The reference variance of a transcorrelated Hamiltonian

Conventions. Atomic units are used, with energies in hartree (Eh) and lengths in bohr (a₀). H = −½Σᵢ∇ᵢ² + V is the nonrelativistic Hamiltonian of electrons among fixed point nuclei, and V is the Coulomb potential. The reference Φ is a real, normalised Slater determinant that is nonzero almost everywhere. The Jastrow exponent τ is a real, spin-free, symmetric function of the electron positions. Define

Ψ = exp(τ)Φ,  H_TC = exp(−τ) H exp(τ),  E_ref = ⟨Φ|H_TC|Φ⟩.

We assume that Ψ is square-integrable and in the domain of H, that H_TC Φ is square-integrable, and that surface terms vanish in integrations by parts. For a function f, ⟨f⟩ means ∫fΦ², including the sum over spins.

Problem 1. Find H_TC and E_ref. Can τ be chosen by minimising E_ref?

Solution. Applying the product rule to the kinetic energy gives

H_TC = H − Σᵢ[½∇ᵢ²τ + ∇ᵢτ·∇ᵢ + ½|∇ᵢτ|²].

Integration by parts gives ∫Φ∇ᵢτ·∇ᵢΦ = ½∫∇ᵢτ·∇ᵢ(Φ²) = −½⟨∇ᵢ²τ⟩. The first two terms in the bracket therefore cancel in the expectation value, and

E_ref = ⟨Φ|H|Φ⟩ − ½Σᵢ⟨|∇ᵢτ|²⟩.  (1)

If a nonconstant τ is replaced by λτ, the last term is multiplied by λ². E_ref then has a maximum at λ = 0 and falls steadily with |λ|, so minimising it does not fix the strength of τ.

Problem 2. Define the reference variance as

σ² = ⟨Φ|H_TC† H_TC|Φ⟩ − E_ref²,

where the first term means the squared norm of H_TC Φ. Express σ² in a complete orthonormal set of determinants D_I with D₀ = Φ.

Solution. The coefficients of H_TC Φ in this set are ⟨D_I|H_TC|Φ⟩. By Parseval's theorem,

⟨Φ|H_TC† H_TC|Φ⟩ = Σ_I |⟨D_I|H_TC|Φ⟩|².

The term I = 0 is E_ref², since E_ref is real. Subtracting it leaves

σ² = Σ_{I≠0} |⟨D_I|H_TC|Φ⟩|².  (2)

Hermiticity of H_TC was not used, and the order in the matrix elements matters: H_TC acts on Φ. Every term is non-negative, so a sum over part of the determinants is a lower bound on σ².

Problem 3. Relate σ² to the local energy E_L = HΨ/Ψ, and find when it vanishes.

Solution. From the definitions,

H_TC Φ = exp(−τ)HΨ = exp(−τ)E_L Ψ = E_L Φ.

The scalar product with Φ gives E_ref = ⟨E_L⟩, and the squared norm is ⟨E_L²⟩. Hence

σ² = ⟨E_L²⟩ − ⟨E_L⟩² = ∫(E_L − E_ref)²Φ².  (3)

This is the variance of the local energy of Ψ sampled over Φ². The weight is Φ² rather than Ψ² because exp(−τ) has cancelled the Jastrow factor.

If σ² = 0, then E_L = E_ref almost everywhere, which means HΨ = E_ref Ψ. Conversely, if HΨ = EΨ, then E_L is the constant E, so E_ref = E and σ² = 0. Thus σ² ≥ 0, with equality if and only if exp(τ)Φ is an eigenfunction of H. The argument holds for excited states as well as for the ground state. As a target for choosing τ, σ² is bounded below, and by (2) lowering it reduces the summed squared coupling of Φ to the other determinants.

Problem 4. For two electrons and nuclear charge Z, let Φ be the 1s² determinant with orbital φ = (ζ³/π)^(1/2) exp(−ζr), ζ > 0. Take the model exponent τ = c r₁₂ with c < ζ. Find E_L.

Solution. The spatial part of Ψ is proportional to exp(S), with S = −ζ(r₁ + r₂) + c r₁₂. It is square-integrable because r₁₂ ≤ r₁ + r₂ and c < ζ. Let n₁ and n₂ be the radial unit vectors, θ the angle between them, and n₁₂ the unit vector from electron 2 to electron 1. Then

∇₁S = −ζn₁ + c n₁₂,  ∇₂S = −ζn₂ − c n₁₂,  ∇ᵢ²S = −2ζ/rᵢ + 2c/r₁₂.

Insert these in E_L = −½Σᵢ(∇ᵢ²S + |∇ᵢS|²) − Z/r₁ − Z/r₂ + 1/r₁₂. With d = ζ − Z the result is

E_L = −ζ² − c² + ζw,  w = d a + (1 − 2c)b + c g,  (4)

where

a = (1/r₁ + 1/r₂)/ζ,  b = 1/(ζr₁₂),
g = (n₁ − n₂)·n₁₂ = (r₁ + r₂)(1 − cos θ)/r₁₂.

The function g is bounded. The nuclear singularities disappear for ζ = Z and the electron–electron singularity for c = 1/2. These are the cusp conditions.

Problem 5. Evaluate E_ref and σ² for this model in closed form.

Solution. The volume element is 8π² r₁r₂r₁₂ dr₁dr₂dr₁₂. Introduce

ρ = ζ(r₁ + r₂),  x = r₁₂/(r₁ + r₂),  y = |r₁ − r₂|/r₁₂,  P = 1 − x²y²,

with x and y between 0 and 1. Counting both signs of r₁ − r₂, the probability element for symmetric functions is 2ρ⁵exp(−2ρ) x²P dρ dx dy, and

a = 4/(ρP),  b = 1/(ρx),  g = 2x(1 − y²)/P.

For a term proportional to ρ⁻ⁿ, the ρ integral gives 15/4, 3/2 and 3/4 for n = 0, 1 and 2. Writing ∬ for the integral over the unit square, six averages have polynomial integrands:

⟨a⟩ = (3/2)∬4x² = 2
⟨b⟩ = (3/2)∬xP = 5/8
⟨g⟩ = (15/4)∬2x³(1 − y²) = 5/4
⟨b²⟩ = (3/4)∬P = 2/3
⟨ab⟩ = (3/4)∬4x = 3/2
⟨bg⟩ = (3/2)∬2x²(1 − y²) = 2/3

For the other three, expand 1/P = Σ(xy)^(m−1) over m = 1, 3, 5, … and integrate term by term:

⟨a²⟩ = 12∬x²/P = 12 Σ 1/[m(m + 2)] = 6

⟨ag⟩ = 12∬x³(1 − y²)/P = 24 Σ 1/[m(m + 2)(m + 3)]
  = 4 Σ[1/m − 3/(m + 2) + 2/(m + 3)] = 8(1 − ln 2)

⟨g²⟩ = 15∬x⁴(1 − y²)²/P = 120 Σ 1/[m(m + 2)(m + 4)²]
  = 15 Σ[1/(4m) − 1/(m + 2) + 3/(4(m + 4)) + 1/(m + 4)²] = 15π²/8 − 50/3

The first sum telescopes. The second uses Σ[1/(m + 2) − 1/(m + 3)] = ln 2 − 1/2. In the third, the first three terms telescope to zero and Σ1/m² = π²/8 gives the rest. Abbreviate

κ = 15π²/8 − 50/3 = 1.8388,  η = 16 ln 2 − 10 = 1.0904.

Collecting terms in (4) gives

⟨w⟩ = 2d + 5/8,
⟨w²⟩ = 6d² + 3d + 2/3 − (4/3 + ηd)c + κc².

Since E_ref = ⟨E_L⟩ and σ² = ζ²(⟨w²⟩ − ⟨w⟩²),

E_ref = ζ² − 2Zζ + 5ζ/8 − c²,  (5)

σ² = ζ²[2d² + d/2 + 53/192 − (4/3 + ηd)c + κc²].  (6)

The term −c² in (5) agrees with (1), because |∇₁τ|² = |∇₂τ|² = c².

Problem 6. Let χ = (2ζr − 3)φ/√3. Find the contribution σ₂² to (2) of the two determinants in which one electron, of either spin, is moved from φ to χ.

Solution. Averaged over φ², ζr gives 3/2 and (ζr)² gives 3, so χ is normalised and orthogonal to φ. Use H_TC Φ = E_L Φ. The exchange term vanishes by spin, and E_L is symmetric in the electrons, so each determinant has the matrix element

⟨(2ζr₁ − 3)E_L⟩/√3 = ⟨(ρ − 3)E_L⟩/√3.

For a term f proportional to ρ⁻ⁿ, the ρ integral gives ⟨ρf⟩ = (3 − n/2)⟨f⟩, so ⟨(ρ − 3)f⟩ = −(n/2)⟨f⟩. The constants and g drop out, while a gives −1 and b gives −5/16. The element is −(ζ/√3)[d + 5(1 − 2c)/16], and

σ₂² = (2/3)ζ²[d + 5(1 − 2c)/16]².  (7)

Problem 7. Apply the results to Li⁺, Z = 3.
(a) Minimise σ² over c for ζ = Z, and for the exponent that minimises ⟨Φ|H|Φ⟩.
(b) Let ζ vary too. Can σ² vanish?
(c) Compare E_ref, σ² and σ₂² as optimisation targets.

Solution. (a) Equation (6) is a parabola in c with κ > 0. Its minimum lies at

c* = (4/3 + ηd)/(2κ).

For ζ = Z this is c* = 2/(3κ) = 0.3625 a₀⁻¹, independent of Z and below the cusp value 1/2. The singular term in E_L has the finite mean square (1 − 2c)²ζ²⟨b²⟩, so a finite variance does not require the cusp condition. Setting c = 0 in (5) shows that ⟨Φ|H|Φ⟩ is least at ζ = Z − 5/16 = 43/16, where c* = 0.2699 a₀⁻¹.

(b) Inserting c* in (6) gives σ² = ζ²q(d), with q(d) = q₂d² + q₁d + q₀ and

q₂ = 2 − η²/(4κ) = 1.838,
q₁ = 1/2 − 2η/(3κ) = 0.1047,
q₀ = 53/192 − 4/(9κ) = 0.03434.

The discriminant q₁² − 4q₂q₀ = −0.242 is negative and q₂ is positive. Hence σ² > 0 for every ζ > 0, and by Problem 3 no function of this family is an eigenfunction of H.

The derivative of ζ²q with respect to ζ is ζ(2q + ζq′). It vanishes where

4q₂d² + (3q₁ + 2Zq₂)d + 2q₀ + Zq₁ = 0.

At the larger root, d = −0.0345, the derivative changes from negative to positive, so this is a minimum. It is a local one: at c = 0, (6) tends to zero as ζ → 0, where the orbital spreads out without reaching a normalised limit.

(c) Equations (5) to (7) give the following values, with ζ and c in a₀⁻¹, E_ref in Eh and the variances in Eh².

Choice | ζ | c | E_ref | σ² | σ₂²
ζ = Z, no Jastrow factor | 3 | 0 | -7.1250 | 2.4844 | 0.5859
ζ = Z, cusp value of c | 3 | 1/2 | -7.3750 | 0.6218 | 0
ζ = Z, c = c* | 3 | 0.3625 | -7.2564 | 0.3091 | 0.0443
ζ = Z − 5/16, no Jastrow factor | 43/16 | 0 | -7.2227 | 2.2759 | 0
ζ = Z − 5/16, c = c* | 43/16 | 0.2699 | -7.2955 | 1.3084 | 0.1370
Local minimum in ζ and c | 2.9655 | 0.3523 | -7.2695 | 0.2895 | 0.0196

E_ref is not an upper bound on the ground-state energy. Dropping the positive repulsion leaves two hydrogen-like electrons, so every eigenvalue of H is at least −Z². At ζ = Z, however, (5) falls below −Z² once c exceeds (5Z/8)^(1/2) = 1.37 a₀⁻¹, which is within the allowed range c < ζ.

The truncated sum σ₂² vanishes in the second and fourth rows, although σ² is positive in both. A zero of a truncated sum therefore does not establish an eigenstate.

Does the truncated sum at least select the same Jastrow strength as the full variance? The plot shows σ² and σ₂² from (6) and (7) against c for Li⁺, with ζ held at Z and at Z − 5/16. In both cases the minima differ: σ₂² falls to zero at c = 1/2 and c = 0, respectively, whereas σ² stays positive and is least at c* = 0.3625 a₀⁻¹ and 0.2699 a₀⁻¹.

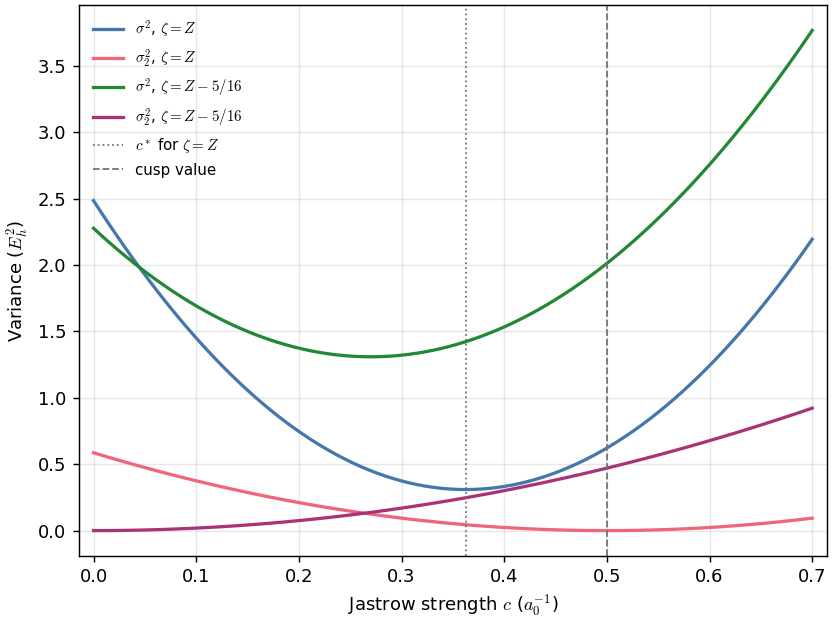

The full variance selects a finite Jastrow strength. At ζ = Z, choosing c = c* lowers it by a factor of 8.04 from its value without a Jastrow factor, and the result is smaller than that reached with ζ = 43/16. With both parameters free, the local minimum of this model of Li⁺ lies at ζ = 2.965 a₀⁻¹ and c = 0.3523 a₀⁻¹, with σ² = 0.290 Eh² and E_ref = -7.2695 Eh.